A shallow donor at an isotropic band edge is hydrogen rescaled: its binding energy is $\mathrm{Ry}\,m^*/\varepsilon^2$, with $m^*$ in units of the free-electron mass, so halving the mass halves the binding. A shallow acceptor has the same Coulomb tail but two masses at the edge. In the spherical model these are $1/(\gamma_1-w)$ and $1/(\gamma_1+w)$, with $w=(6\gamma_3+4\gamma_2)/5=1.873$ for the Luttinger parameters used here. The green and orange levels are the donor formula applied to each mass separately; the black ones are the variational acceptor ground state with both masses coupled. Only $\gamma_1$ changes between columns.

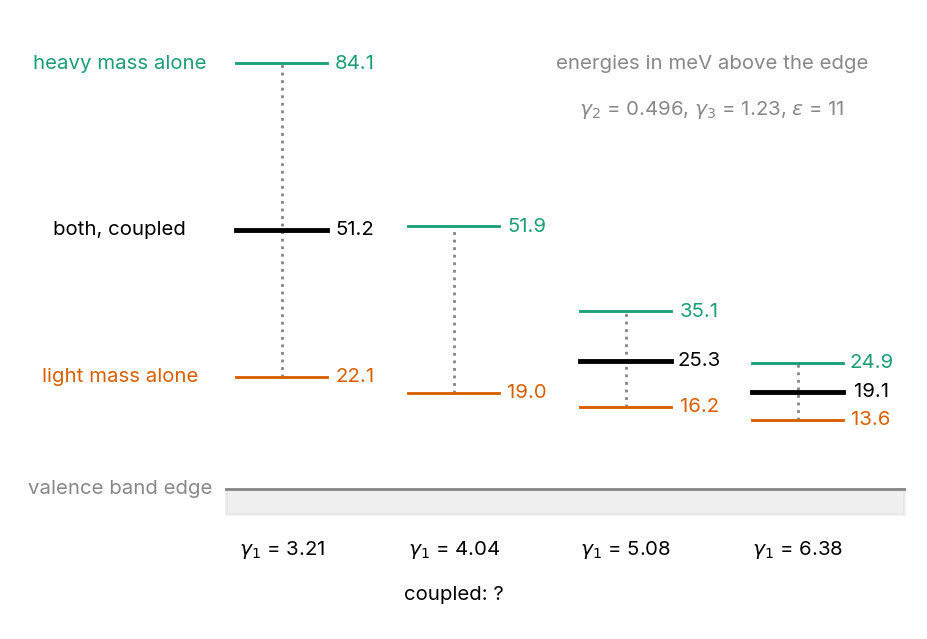

Follow the black level along each dotted line. It stays close to the middle while the span between green and orange shrinks several-fold. The middle is the mean of two hydrogenic energies:

$$E_{\rm mid}=\frac{\mathrm{Ry}}{\varepsilon^2}\,\frac{\gamma_1}{\gamma_1^2-w^2}$$

What carries over from the donor is the leading term, $\mathrm{Ry}/(\gamma_1\varepsilon^2)$. The coupling has no expectation value in a pure s envelope, so the ground state feels $w$ only from second order on, by mixing in a d envelope. The midpoint has no linear term either, because the heavy and light shifts cancel. That its quadratic term also comes out nearly right is a numerical result, not something this symmetry enforces.

What changes is the scaling. From the first column to the last, $\gamma_1$ nearly doubles. A donor with mass $1/\gamma_1$ would lose half its binding; the black level drops by a factor of 2.7. With $w$ fixed, a larger $\gamma_1$ also weakens the relative coupling $w/\gamma_1$, and the extra binding from the d admixture fades with it.

Now use the rule on the second column, where the black level is missing. The midpoint is $(51.9+19.0)/2\approx35.5$ meV. For the correction, look at the neighbours: in the first column the black level lies 3.6% below its midpoint, and the third column gives a smaller shortfall by the same arithmetic. Interpolating between them in $(w/\gamma_1)^2$ gives roughly 2%, which puts the missing level just under 35 meV. The full calculation gives 34.7 meV.

The rule loosens as $\gamma_1$ approaches $w$ and the heavy mass diverges: at $\gamma_1=2.04$ the same calculation gives 316 meV, about 10% below the midpoint. The second column has parameters close to those of GaP, but the model takes the strong spin–orbit limit. GaP's splitting of about 80 meV is only some twice this binding energy, so the number belongs to the model rather than to a real GaP acceptor.

Run time: the run behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
